CLOSED SOLUTION OF THE CHARGE-EXCHANGE PRESHEATH

1. Geometry and notation

A plasma faces a plane wall that absorbs ions. The coordinate x increases toward the wall. The presheath is the quasi-neutral region in which an electric field accelerates the ions toward the wall against the drag of the gas.

Symbols, in SI units:

e: elementary charge, positive
M: ion mass
n_i, n_e: ion and electron densities
u: mean ion velocity along x
V: electrostatic potential
E = −dV/dx: electric field along x
Te: electron temperature in volts, so that the electron pressure is n_e e Te
n_g: density of the atoms with which the ions exchange charge
σ: charge-exchange cross section

The mean free path λ and the Bohm speed u_B are defined by

λ = 1/(n_g σ),   u_B = √(e Te/M).   (1)

The sign ≃ means that the ratio of the two sides tends to 1 in the limit stated.

2. Premises

P1. The state is steady and planar: all quantities depend on x alone. There is no magnetic field.

P2. There is one species of singly charged positive ion. There are no negative ions.

P3. The region is source-free: no ionization and no recombination take place in it.

P4. The ions collide by charge exchange with atoms of their own kind. These atoms are at rest and uniform in density, and σ does not depend on speed, so λ is constant. In a collision an electron passes from the atom to the ion, and both nuclei keep their velocities.

P5. The ions are treated as a cold fluid. With v the velocity of a single ion along x, the averages ⟨v²⟩ and ⟨v|v|⟩ are both replaced by u², and transverse motion is left out.

P6. The electrons have a uniform temperature Te. They have no inertia and no friction, so their pressure gradient balances the electric force.

P7. The plasma is quasi-neutral: n_i = n_e = n in the balance equations. This condition takes the place of Poisson's equation.

P8. At some plane x₁ the ions move toward the wall more slowly than the Bohm speed: 0 < u₁ < u_B, with density n₁ > 0. Inside the presheath n, u and V are continuously differentiable.

The results hold under P1 to P8. Section 10 derives the condition under which P7 is consistent with Poisson's equation.

3. Balance equations

Ion number. A charge exchange removes one ion and creates another at the same place, so it leaves the ion number unchanged. By P1 and P3,

d(nu)/dx = 0,   hence   nu = Γ.   (2)

The flux Γ = n₁u₁ is constant and positive. It follows that u > 0 throughout the region.

Ion momentum. By P4 an ion of velocity v collides at the rate n_g σ|v| = |v|/λ. Each collision replaces it with an ion at rest, so the ion population loses the momentum Mv. The loss per unit volume and time is nM⟨v|v|⟩/λ. The momentum flux of the ions is nM⟨v²⟩, and the electric force per unit volume is enE. With P5 the balance is

d(nMu²)/dx = enE − nMu²/λ.   (3)

By (2), d(nMu²)/dx = MΓ du/dx = nMu du/dx. Divide (3) by n:

Mu du/dx = eE − Mu²/λ.   (4)

The last term is the drag per ion, Mu²/λ. This form fixes the convention for λ. A drag written as κMu²/λ, with a constant κ > 0, gives the same equation with λ/κ in place of λ.

Electrons. By P6 and P7,

e Te dn/dx = −enE = en dV/dx.   (5)

Divide by en and integrate from x₁, where the potential is V₁:

n = n₁ exp[(V − V₁)/Te].   (6)

This is the Boltzmann relation. Equations (2), (4) and (6) are three equations for n, u and V.

4. Reduction to one equation

By (2), n/n₁ = u₁/u. Insert this in (6) and take the logarithm:

V − V₁ = −Te ln(u/u₁).   (7)

Differentiate:

E = (Te/u) du/dx.   (8)

Insert (8) in (4), divide by M and use e Te/M = u_B²:

u du/dx = (u_B²/u) du/dx − u²/λ.

Collect the derivatives and multiply by u:

(u_B² − u²) du/dx = u³/λ.   (9)

Three consequences follow from (9).

(a) The right side is positive, so the factor u_B² − u² cannot vanish where du/dx is finite. By P8 this factor is positive at x₁. By continuity u < u_B throughout the interior of the presheath.

(b) Therefore du/dx > 0. The ions speed up toward the wall. By (2), (7) and (8), the density and the potential fall toward the wall, and E > 0.

(c) Without drag the right side of (9) would be zero, and a flow with u < u_B would have constant u, n and V. Under these premises it is the drag that makes a potential drop necessary.

5. The sheath edge

Since u increases with x, it can serve as the independent variable. Invert (9):

dx/du = λ(u_B²/u³ − 1/u).   (10)

The right side is continuous on the interval u₁ ≤ u ≤ u_B, so its integral over that interval is finite. The flow therefore reaches u = u_B at a finite position x_s. As x approaches x_s, the derivative du/dx diverges by (9), and E diverges by (8).

The solution cannot be continued beyond x_s. To see this, add (3) and the first equality of (5). The electric force cancels:

dΠ/dx = −nMu²/λ,   with   Π = nMu² + n e Te.   (11)

Π is the total momentum flux of ions and electrons. With n = Γ/u and e Te = Mu_B²,

Π = ΓM(u + u_B²/u) = 2ΓMu_B + ΓM(u − u_B)²/u.

At fixed Γ the least value of Π is 2ΓMu_B, and it is taken at u = u_B. Equation (11) requires Π to keep falling as x increases. Beyond x_s it would have to fall below its least value, which no positive u allows.

The plane x_s, where the quasi-neutral solution ends, is defined to be the sheath edge. The edge speed u_B is thus a result of the premises.

From here on the potential is measured from the edge, V(x_s) = 0, and the edge density is n_s = Γ/u_B. The distance upstream of the edge is

z = x_s − x ≥ 0,   so that   d/dz = −d/dx.

The quantities u and E remain components along x, positive toward the wall. In particular E = +dV/dz.

6. Integration

Integrate (10) from a plane where the speed is u to the edge, with u′ as the integration variable:

z = λ ∫ (u_B²/u′³ − 1/u′) du′,   from u′ = u to u′ = u_B.

An antiderivative of the integrand is −u_B²/(2u′²) − ln(u′/u_B). At the upper limit it equals −1/2. At the lower limit it equals −u_B²/(2u²) − ln(u/u_B). Subtract the second value from the first:

z/λ = (u_B²/u² − 1)/2 + ln(u/u_B),   0 < u ≤ u_B.   (12)

Take the reference plane of (7) to be the edge, and use (2):

V = −Te ln(u/u_B),   n = n_s u_B/u.   (13)

Equations (12) and (13) are the closed solution, with u as parameter. Upstream of the edge V > 0 and n > n_s.

Introduce the scaled variables

w = u/u_B,   φ = V/Te,   ζ = z/λ.

Then φ = −ln w and n/n_s = 1/w, and the solution reads

ζ = (1/w² − 1)/2 + ln w = [exp(2φ) − 1]/2 − φ.   (14)

Its derivatives are

dζ/dw = −(1 − w²)/w³,   dζ/dφ = exp(2φ) − 1.   (15)

The first of these reproduces (10), because dz = −dx. Also ζ = 0 at w = 1, so (14) satisfies both the differential equation and the edge condition.

No parameter remains in (14). The mean free path sets the scale of length, Te that of potential, u_B that of speed, and n_s that of density. The two constants of integration are the flux Γ and the edge position x_s.

The second form of (14) gives the distance at which any chosen potential is reached. The potential is Te/2 at ζ = [exp(1) − 2]/2 = 0.359. It is Te at ζ = [exp(2) − 3]/2 = 2.19.

7. Speed as a function of distance

By (15), ζ decreases strictly with w on 0 < w < 1. It grows without bound as w → 0, since 1/w² outgrows |ln w|. Each ζ ≥ 0 therefore belongs to one and just one w in 0 < w ≤ 1.

Put y = 1/w², so that y ≥ 1 and ln w = −(ln y)/2. Multiply (14) by 2 and rearrange:

y − ln y = 1 + 2ζ.   (16)

Change the sign of both sides, exponentiate, and change the sign again:

(−y) exp(−y) = −exp(−1 − 2ζ).

The Lambert function W(a) is defined by W exp(W) = a. For −exp(−1) ≤ a < 0 it has two real branches, and W₋₁ denotes the one with W ≤ −1. Since −y ≤ −1, this is the branch required:

y = −W₋₁(−exp(−1 − 2z/λ)),
u = u_B/√y,   n = n_s √y,   V = (Te/2) ln y.   (17)

The other real branch has y ≤ 1, that is u ≥ u_B, and is excluded by P8.

For ζ > 0, y can be found by iteration. Write (16) as y = y₀ + ln y, with y₀ = 1 + 2ζ, and define

y_(k+1) = y₀ + ln y_k,   k = 0, 1, 2, …

Because y > 1, we have y > y₀ > 1. The logarithm is increasing, so by induction the y_k increase and stay below y. The inequality ln(1 + b) < b for b > 0 gives

y − y_(k+1) = ln(y/y_k) < (y − y_k)/y_k ≤ (y − y_k)/y₀.

Each step multiplies the error by less than 1/y₀, so the iteration converges to y.

For k = 0 the same inequality reads (y − y₀) − ln y₀ < (y − y₀)/y₀. Solve it for y − y₀ and combine it with y > y₀ + ln y₀:

y₀ + ln y₀ < y < y₀ + y₀(ln y₀)/(y₀ − 1).   (18)

Suppose the density n₁ is specified at a distance L upstream of the edge, and let y_L be the root of (16) for ζ = L/λ. Then (17) fixes the edge density and the flux:

n_s = n₁/√y_L,   Γ = n₁u_B/√y_L.   (19)

Since y_L increases with L/λ, a shorter mean free path gives a smaller flux at fixed n₁, L and u_B.

8. Field, forces and limiting forms

The field is E = dV/dz = (Te/λ) dφ/dζ. By (15), with exp(2φ) = 1/w²,

E = (Te/λ) w²/(1 − w²).   (20)

The drag per ion is Mu²/λ = (e Te/λ)w². Compare this with (20), then use (4):

Mu²/λ = (1 − w²) eE,   Mu du/dx = w² eE.   (21)

A fraction w² of the electric force accelerates the ions, and the rest balances the drag. The two parts are equal at w² = 1/2. By (14) this is at ζ = (1 − ln 2)/2 = 0.153. Nearer the edge the inertial term is the larger; farther upstream the drag is the larger.

Near the edge, ζ → 0. Expand the exponential in (14). The terms linear in φ cancel:

ζ = φ² + (2/3)φ³ + O(φ⁴).

Put s = √ζ. Then s = φ[1 + (2/3)φ + …]^(1/2) is a power series in φ with slope 1 at the origin, so it can be inverted as a power series. Write φ = s + c₂s² + O(s³) and substitute:

s² = s² + (2c₂ + 2/3)s³ + O(s⁴).

Hence c₂ = −1/3. With w = exp(−φ) = 1 − φ + φ²/2 + O(φ³),

φ = √ζ − ζ/3 + O(ζ^(3/2)),
w = 1 − √ζ + (5/6)ζ + O(ζ^(3/2)).   (22)

Differentiate the leading term of φ:

E ≃ Te/[2√(λz)]   as z/λ → 0.

The field diverges as the inverse square root of z. This singularity is integrable, in agreement with the finite potential at the edge.

Far upstream, ζ → ∞. Here y → ∞ and (ln y)/y → 0, so (16) gives y ≃ 2ζ. Then (17) and (20) give

u ≃ u_B √(λ/(2z)),   n ≃ n_s √(2z/λ),
V ≃ (Te/2) ln(2z/λ),   E ≃ Te/(2z).   (23)

In this limit w → 0, and the first relation in (21) becomes u ≃ √(eEλ/M). The drift speed is set by the local field and varies as its square root.

The distance ζ runs along the logarithmic horizontal axis of the figure, which shows the scaled field Eλ/Te from (17) and (20) together with its two limiting forms; in these variables no parameter remains. The field lies below both forms, and it passes from 1/(2√ζ) near the edge to 1/(2ζ) far upstream. The vertical line marks ζ = 0.153, where the inertial term equals the drag.

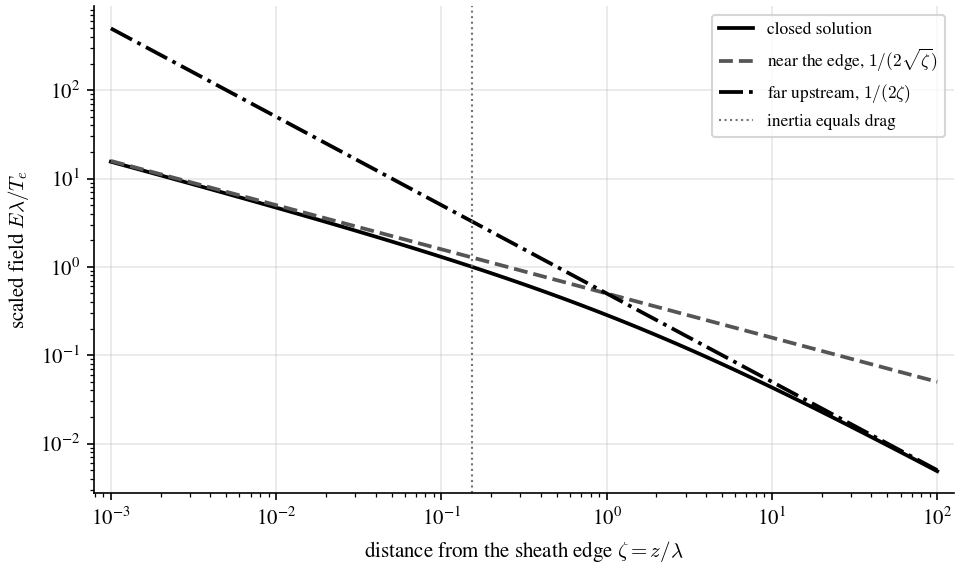

By (23), neither n nor V approaches a constant upstream. A presheath potential drop in this model is therefore defined together with the distance over which it is taken.

9. Energy balance and transit time

Multiply (4) by dx and integrate from a plane at distance z to the edge. The integral of eE is eV, with V the potential at the starting plane. Thus

eV = ΔK + Q,   (24)

where ΔK is the gain in directed kinetic energy per ion and Q is the work done against the drag. The first is

ΔK = M(u_B² − u²)/2 = (e Te/2)(1 − w²).   (25)

For the second, use dx = λ(1 − w′²) dw′/w′³ from (10), with w′ running from w to 1:

Q = ∫ (Mu²/λ) dx = e Te ∫ (1/w′ − w′) dw′
= e Te [−ln w − (1 − w²)/2].   (26)

The sum of (25) and (26) is −e Te ln w, which is eV by (13). The gain ΔK stays below e Te/2 for every starting plane. The work Q is positive for z > 0 and grows without bound as z → ∞.

A fluid element takes the time τ = ∫ dx/u to reach the edge. With the same substitution,

τ = (λ/u_B) ∫ (1/w′⁴ − 1/w′²) dw′
= (λ/u_B)[1/(3w³) − 1/w + 2/3]
= (λ/u_B)(1 − w)²(1 + 2w)/(3w³).   (27)

In the fluid description the collision rate per ion is u/λ. Its integral over the transit time is ∫ dx/λ = ζ. So ζ is also the mean number of charge exchanges per ion between the starting plane and the edge.

10. Consistency of quasi-neutrality

The field (20) varies with position, so it requires a space charge. Poisson's equation gives

n_i − n_e = (ε₀/e) dE/dx,

with ε₀ the vacuum permittivity. Define the Debye length at the edge density, its ratio to the mean free path, and the fractional charge imbalance:

λ_D = √(ε₀Te/(e n_s)),   η = λ_D/λ,   δ = (n_i − n_e)/n_i.

Evaluate δ on the quasi-neutral solution. Put ξ = x/λ, so that dw/dξ = w³/(1 − w²) by (9). The derivative of w²/(1 − w²) with respect to w is 2w/(1 − w²)². Hence

dE/dx = (2Te/λ²) w⁴/(1 − w²)³.

Multiply by ε₀/e and divide by n_i = n_s/w:

δ = 2η² w⁵/(1 − w²)³.   (28)

Next find the term that P7 removes from the equation of motion. Keep n_e = (1 − δ)n_i in the Boltzmann relation, with n_i = Γ/u. Then φ = −ln w + ln(1 − δ) + constant. In scaled form (4) is w dw/dξ = −dφ/dξ − w². Substitution gives

(1/w − w) dw/dξ + (dδ/dξ)/(1 − δ) = w².

With δ = 0 this is (9). To first order in δ the removed term is dδ/dξ. Call its ratio to the drag term ρ = (dδ/dξ)/w². From (28),

dδ/dw = 2η² w⁴(5 + w²)/(1 − w²)⁴.

Multiply by dw/dξ and divide by w²:

ρ = 2η² w⁵(5 + w²)/(1 − w²)⁵.   (29)

In (28) and (29) the numerators increase with w and the denominators decrease. Both δ and ρ therefore fall steadily with distance upstream. Their ratio is ρ/δ = (5 + w²)/(1 − w²)², which exceeds 5. The single condition ρ ≪ 1 thus makes both the charge imbalance and the removed term small, and it is the consistency condition for P7.

Choose a tolerance ρ₀, and let z₀ be the distance at which ρ = ρ₀. Then ρ < ρ₀ for all z > z₀. As η → 0 at fixed ρ₀, (29) forces w → 1 at z₀. There (22) gives 1 − w² ≃ 2√ζ, so that ρ ≃ (3/8)η² ζ^(−5/2). Solve for the distance:

z₀ ≃ [3/(8ρ₀)]^(2/5) λ_D^(4/5) λ^(1/5)   as η → 0.   (30)

In this limit z₀/λ tends to zero as η^(4/5). The layer in which the tolerance is exceeded shrinks, on the scale of λ, onto the edge z = 0.

11. Numerical illustration: Kr⁺ in a krypton-diluted oxidation plasma

Take a model of an oxidation plasma of oxygen diluted in krypton, at a pressure p = 50 mTorr (6.67 Pa), facing a plane wafer. The ion is Kr⁺, with M = 83.8 amu. In this model the oxygen supplies no ions of either sign and exerts no drag, in keeping with P2 and P4. The upstream plane lies at L = 10 mm from the sheath edge, and the region between is taken to be source-free.

The following parameters are assumed, and the results are those of the model:

krypton fraction of the gas: f = 0.97
gas temperature, used to set the gas density: T_g = 400 K
charge-exchange cross section: σ = 5 × 10⁻¹⁹ m²
electron temperature: Te = 3 V
plasma density at the upstream plane: n₁ = 5 × 10¹⁷ m⁻³

Scales. The ideal gas law, with k_B the Boltzmann constant, gives n_g = f p/(k_B T_g) = 1.17 × 10²¹ m⁻³. By (1), λ = 1.71 mm and u_B = 1860 m/s. The upstream plane is at ζ = L/λ = 5.85, which is also the mean number of charge exchanges per ion on the way to the edge.

Upstream plane. Here y₀ = 12.71. The bounds (18) place y_L between 15.25 and 15.47, and the root of (16) is y_L = 15.45. By (17) the ions cross this plane at u = 473 m/s, or w = 0.254. Its potential is V = 4.11 V above the edge. By (20) the field there is 122 V/m.

Edge density and flux. By (19), n_s = 1.27 × 10¹⁷ m⁻³ and Γ = 2.36 × 10²⁰ m⁻² s⁻¹. The ion current density is eΓ = 37.9 A/m².

Profile. Equations (12), (13) and (20) give, at four intermediate speeds:

u/u_B | z (mm) | V (V) | n (m⁻³) | E (V/m)
3/4 | 0.173 | 0.863 | 1.70 × 10¹⁷ | 2260
2/3 | 0.375 | 1.22 | 1.91 × 10¹⁷ | 1410
1/2 | 1.38 | 2.08 | 2.54 × 10¹⁷ | 585
1/3 | 4.96 | 3.30 | 3.82 × 10¹⁷ | 220

Quasi-neutrality. The Debye length at the edge density is λ_D = 0.0361 mm, so η = 0.0211. For the tolerance ρ₀ = 1/10, equation (29) gives w = 0.763, and (12) then gives z₀ = 0.152 mm. The limiting form (30) gives 0.132 mm. At z₀ the charge imbalance (28) is δ = 0.00314. All four rows of the table, and the upstream plane, lie at z > z₀ and so meet the tolerance.

Transit and energy. By (27) the ion fluid passes from the upstream plane to the edge in τ = 1.56 × 10⁻⁵ s. Over this path the field does the work eV = 4.11 eV per ion. By (25), ΔK = 1.40 eV of it goes into directed motion. By (26) the larger part, Q = 2.70 eV, is spent against the charge-exchange drag. The Kr⁺ ions reach the edge with the directed energy Mu_B²/2 = e Te/2 = 1.50 eV.